Coleman–Weinberg potential of massless scalar electrodynamics and its thermal analogue

1. Statement

A. Four dimensions. Let a complex scalar field of charge e, with zero renormalised mass and a quartic coupling λ of order e⁴, be coupled to the photon. With ħ = c = 1 and α = e²/(4π) ≪ 1, the effective potential of the field modulus φ is, to order e⁴,

V(φ) = [3e⁴/(64π²)] φ⁴ [ln(φ²/v²) − 1/2].  (1)

Its minimum lies at φ = v ≠ 0. The scale v replaces the dimensionless coupling λ as a parameter, which is called dimensional transmutation. At the minimum the scalar and vector masses obey

m_S²/m_V² = 3e²/(8π²) = 3α/(2π).  (2)

B. Three dimensions. In a Ginzburg–Landau superconductor with a uniform order parameter, thermal fluctuations of the magnetic field add to the free-energy density the term

δf = −k_BT/(6πλ_L³),  (3)

where λ_L is the London penetration depth. This term is cubic in the order parameter and makes the transition first order (the Halperin–Lubensky–Ma effect). The transition temperature T_c lies above the stability limit T₀ of the normal phase by the width

ΔT = T_c − T₀ = γ²T₀/2,  with γ = (16α_f/3) k_BT₀ξ₀/(ħcκ).  (4)

Here α_f is the fine-structure constant, ξ₀ the coherence-length amplitude and κ the Ginzburg–Landau parameter, the last two being defined in P4.

2. Premises and conventions

Part A uses Heaviside–Lorentz units with ħ = c = 1.

P1. The Euclidean Lagrangian density is

ℒ = (1/4)F_μν F_μν + |(∂_μ − ieA_μ)Φ|² + (λ/6)|Φ|⁴ + counterterms,

with F_μν = ∂_μA_ν − ∂_νA_μ. For a constant background Φ = φ/√2 with φ ≥ 0, the classical potential is (λ/4!)φ⁴.

P2. The potential V is the classical potential plus the contribution of Gaussian (one-loop) fluctuations about this background, in Landau gauge, ∂_μA_μ = 0. Momenta are cut off at |k| = Λ, and Λ → ∞ after renormalisation. We take λ = O(e⁴) and e²|ln(φ²/v²)| ≪ 1, and keep terms through order e⁴. Masses are read off at leading order, with the kinetic terms of P1.

P3. The counterterms are fixed by V″(0) = 0, which defines the massless theory, and by V⁗(M) = λ at a chosen field value M > 0. Primes denote derivatives with respect to φ.

Part B uses SI units.

P4. A static configuration has the weight exp(−G/k_BT), with the Ginzburg–Landau functional

G = ∫d³x { ε[t_b|η|² + (1/2)|η|⁴ + ξ₀²|(∇ − iqA/ħ)η|²] + (∇×A)²/(2μ₀) }.

Here η is the dimensionless order parameter, ε an energy density, t_b the bare reduced temperature and q twice the electron charge. The penetration-depth amplitude λ_L0 and the parameter κ are defined by

1/λ_L0² = 2μ₀εξ₀²q²/ħ²,  κ = λ_L0/ξ₀.  (5)

P5. The superconductor is a bulk sample in zero applied field and is strongly of type I, κ ≪ 1. The order parameter is treated as uniform, real and non-negative. The vector potential fluctuates in Coulomb gauge, ∇·A = 0, with a cutoff such that Λλ_L ≫ 1.

P6. The total coefficient of εη², including the fluctuation shift found in section 6, is t = (T − T₀)/T₀. We take |t| ≪ 1 and γ ≪ 1, and set T = T₀ in all other coefficients.

3. The Gaussian integral

Consider a real field u with action (1/2)∫[(∇u)² + m²u²] in a d-dimensional volume Ω. Each real Fourier amplitude gives a Gaussian integral proportional to (k² + m²)^(−1/2). The partition function Z therefore satisfies

J_d(m) ≡ −(1/Ω) ln[Z(m)/Z(0)] = (1/2) ∫ dᵈk/(2π)ᵈ ln(1 + m²/k²).  (6)

For d = 4 the angular integral gives 2π², so that J₄ = [1/(16π²)] ∫ k³ ln(1 + m²/k²) dk, taken from 0 to Λ. Integration by parts yields

J₄ = [Λ⁴ ln(1 + m²/Λ²) + m²Λ² − m⁴ ln(1 + Λ²/m²)]/(64π²).

Expanding the logarithms and dropping the terms that vanish as Λ → ∞ leaves

J₄ = m²Λ²/(32π²) + [m⁴/(64π²)] [ln(m²/Λ²) − 1/2].  (7)

For d = 3 the angular integral gives 4π, so that J₃ = [1/(4π²)] ∫ k² ln(1 + m²/k²) dk. Integration by parts yields

J₃ = [Λ³ ln(1 + m²/Λ²) + 2m²Λ − 2m³ arctan(Λ/m)]/(12π²).

The arctangent tends to π/2, and the same expansion leaves

J₃ = m²Λ/(4π²) − m³/(12π).  (8)

For a vector field, the field-strength term has the Fourier kernel k²δ_μν − k_μk_ν. The gauge condition removes the component along k, and on the remaining d − 1 components the kernel equals k². A transverse vector field of mass m thus contributes (d − 1)J_d(m).

4. Proof of the potential (1)

Write Φ = (φ + σ + iχ)/√2 with real fluctuations σ and χ. The covariant kinetic term becomes

(1/2)(∂_μσ + eA_μχ)² + (1/2)[∂_μχ − eA_μ(φ + σ)]².

Its part quadratic in the fluctuations is

(1/2)(∂_μσ)² + (1/2)(∂_μχ)² + (1/2)e²φ²A_μA_μ − eφA_μ∂_μχ.

The last term integrates to zero, because φ is constant and ∂_μA_μ = 0. The Faddeev–Popov determinant of this gauge does not depend on φ and drops out. Expanding the potential (λ/4!)[(φ + σ)² + χ²]² to second order supplies the scalar masses. The independent fluctuations are then three vector polarisations with m² = e²φ², the field σ with m² = λφ²/2, and the field χ with m² = λφ²/6.

By (7), the coefficient of φ⁴ ln φ² from the two scalars is

(1/4 + 1/36)λ²/(64π²) = (5/18)λ²/(64π²).

This is of order e⁸ and is dropped under P2. The scalar terms in Λ² are proportional to φ² and are cancelled by the mass counterterm. The three vector polarisations give

3J₄(eφ) = 3e²Λ²φ²/(32π²) + Bφ⁴[ln(e²φ²/Λ²) − 1/2],  B = 3e⁴/(64π²).

The counterterms are proportional to φ² and φ⁴. The condition V″(0) = 0 removes the whole φ² term. What remains can be written as

V = Kφ⁴ + Bφ⁴ ln(φ²/M²),

where the constant K collects λ/4!, the quartic counterterm and B[ln(e²M²/Λ²) − 1/2]. The fourth derivative of φ⁴ ln(φ²/M²) is 4![ln(φ²/M²) + 25/6]. The second condition of P3 therefore reads 4!(K + 25B/6) = λ, and

V = (λ/4!)φ⁴ + Bφ⁴[ln(φ²/M²) − 25/6].  (9)

The cutoff has disappeared. Differentiation gives

V′ = φ³ { λ/6 + 4B[ln(φ²/M²) − 11/3] },

which vanishes at φ = v, where

λ/4! = B[11/3 − ln(v²/M²)],  that is,  v² = M² exp[11/3 − 8π²λ/(9e⁴)].  (10)

Insert the first form of (10) into (9). The logarithms combine to ln(φ²/v²), and 11/3 − 25/6 = −1/2. This proves (1).

The choice M = v gives λ = 88B = 33e⁴/(8π²), in agreement with the order assumed in P2. For general M, equation (10) at fixed v and e gives the renormalisation-group equation

M dλ/dM = 48B = 9e⁴/(4π²).

A change of M is thus compensated by a change of λ, and the pair (λ, M) enters V through the single scale v.

5. Proof of the mass ratio (2)

From (1),

V′ = 4Bφ³ ln(φ²/v²).

This is negative for 0 < φ < v and positive for φ > v. Hence v is the minimum of (1), with V(v) = −Bv⁴/2 below V(0) = 0. A second derivative gives

m_S² = V″(v) = 8Bv² = 3e⁴v²/(8π²).

The vector mass found in section 4 is m_V² = e²v² at the minimum. The scale v cancels in the ratio, and e² = 4πα gives (2).

6. Proof of the cubic term (3)

For uniform η, definition (5) turns the part of G that depends on A into

[1/(2μ₀)] ∫d³x [(∇×A)² + A²/λ_L²],  with λ_L = λ_L0/η.

After rescaling A by √(μ₀k_BT), the exponent of the weight is the action of section 3 for a transverse vector field with d = 3 and m = 1/λ_L. The rescaling cancels in the ratio of partition functions. There are two polarisations, and the free energy is −k_BT ln Z, so (8) gives the free-energy density

2k_BT J₃(1/λ_L) = k_BTΛ/(2π²λ_L²) − k_BT/(6πλ_L³).

The first term is proportional to η². It shifts t_b to t = t_b + k_BTΛ/(2π²ελ_L0²), the quantity fixed in P6. The second term does not depend on the cutoff and is (3).

7. Proof of the first-order transition and its width (4)

The free-energy density is now

f(η) = ε[tη² − γη³ + η⁴/2],  γ = k_BT₀/(6πελ_L0³).  (11)

By (5), ε = ħ²/(2μ₀q²ξ₀²λ_L0²). The definition of the fine-structure constant gives μ₀q² = 16πα_fħ/c. Together these yield

γ = μ₀q²k_BT₀ξ₀²/(3πħ²λ_L0) = (16α_f/3) k_BT₀ξ₀/(ħcκ),

as stated in (4). Completing the square in (11) gives

f/ε = (1/2)η²(η − γ)² + (t − γ²/2)η².

For t > γ²/2, f is positive at every η > 0, so the normal phase η = 0 is the equilibrium state. For t < γ²/2, f(γ) is negative, so the equilibrium state is superconducting. At t = γ²/2 the minima η = 0 and η = γ are degenerate and are separated by a barrier. The order parameter therefore jumps by γ, and the transition is first order. Its position gives (4), or explicitly

ΔT/T₀ = (128/9) α_f² [k_BT₀ξ₀/(ħcκ)]².  (12)

The stationary points with η ≠ 0 solve 2t − 3γη + 2η² = 0. The superconducting minimum is the larger root,

η = [3γ + √(9γ² − 16t)]/4,

and exists for t < 9γ²/16. The normal phase is a local minimum for t > 0. Both phases are thus locally stable in a temperature interval of length

ΔT_h = 9γ²T₀/16 = (9/8)ΔT.  (13)

A barrier separates two minima of equal depth, at η = 0 and η = γ, on the curve for t = γ²/2 in the figure, which shows (11) at four temperatures in the scaled form f/(εγ⁴) against η/γ, where t/γ² is the only parameter. Below this temperature the superconducting minimum is the deeper one, while the normal phase remains locally stable. Above it the superconducting minimum is metastable, until it merges with the barrier at t = 9γ²/16 and leaves only the minimum at η = 0.

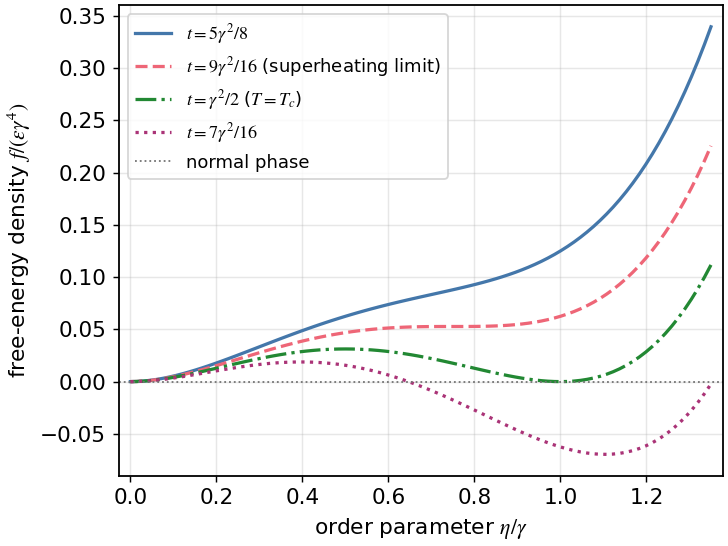

At a minimum of f the entropy density contributed by (11) is −∂f/∂T = −εη²/T₀. The latent heat per volume is then T_cεγ²/T₀, which to leading order in γ is

L = εγ².  (14)

The role of κ follows from the correlation length ξ of the order parameter. Comparing the gradient term of P4 with the curvature of f gives ξ² = 2εξ₀²/(∂²f/∂η²). At T_c the curvature is εγ² at both minima, so that

ξ = √2 ξ₀/γ,  λ_L = λ_L0/γ,  λ_L/ξ = κ/√2,  (15)

with λ_L taken in the superconducting phase. For κ ≪ 1 the correlation length is long compared with λ_L, the length that sets the cubic term, in agreement with P5. By (8), a fluctuation of the modulus of η, with m = 1/ξ, would contribute the cubic term −k_BT/(12πξ³). At T_c this is the fraction κ³/(4√2) of (3).

8. Numerical illustration

Take a model type-I superconductor with the assumed parameters T₀ = 1.2 K, ξ₀ = 1000 nm and λ_L0 = 20 nm. The results below belong to this model and not to a particular metal.

Equation (5) gives κ = 0.020 and ε = 108 J/m³. By (4), the jump of the order parameter is γ = 0.00102. The conditions κ ≪ 1 and γ ≪ 1 of P5 and P6 are met.

At the transition, (15) gives λ_L = 1.96 × 10⁻⁵ m and ξ = 0.00139 m. The cubic term of the modulus fluctuation is the fraction 1.41 × 10⁻⁶ of the magnetic one. By (14), the latent heat is L = 1.12 × 10⁻⁴ J/m³.

By (12) and (13), the width of the fluctuation-induced first-order transition is

ΔT = 6.24 × 10⁻⁷ K,  or  ΔT/T₀ = 5.20 × 10⁻⁷,

and the normal and superconducting phases are both locally stable over an interval ΔT_h = 7.02 × 10⁻⁷ K.